A spinless charged particle moves around a model nucleus, a charged shell of radius $R$. Its relativistic (Klein-Gordon) wave equation contains the square of the potential. Outside the shell, this adds an attraction $x^2/r^2$, where $x=Z\alpha$ is the coupling.

For an S wave $\psi=u/r$, set $w=u/\sqrt r$ and $t=\ln r$. Close to the centre,

$$\frac{d^2w}{dt^2}=-\nu^2 w,\qquad \nu^2=x^2-\tfrac14 .$$

Above $x=\tfrac12$ this is a harmonic oscillator in $\ln r$, hence the even grey wave on the logarithmic axis. Its zeros lie about 2.2 decades apart, so $\nu\approx\pi/(2.2\times2.30)\approx0.62$ and $x\approx0.80$. At the far right, the rest energy takes over and the wave decays.

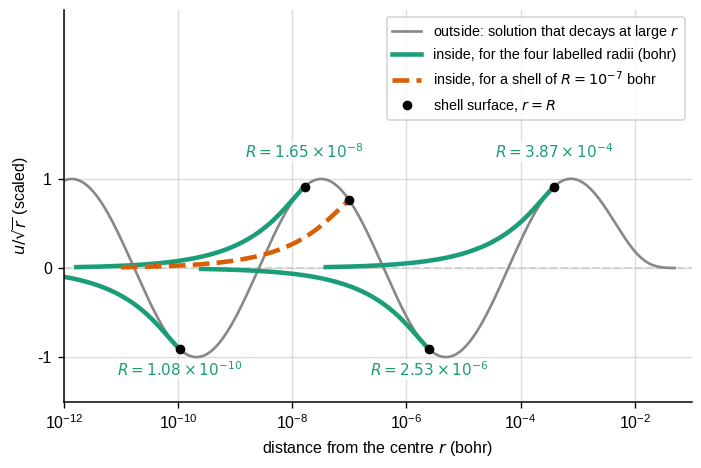

Inside, the potential is constant and $u\propto\sin qr$. For small shells $qR\approx x$, so shrinking the shell merely slides the same arc leftwards.

A level needs equal values and equal slopes at the surface. Compare the two slopes at the orange arc's dot, then at the teal ones. The grey curve is drawn for total energy zero, rest energy included, so only the teal radii make that energy a level.

Now count the grey zeros to the right of each teal dot. Every further match inward adds a node, without end: as $R\to0$, no S level settles.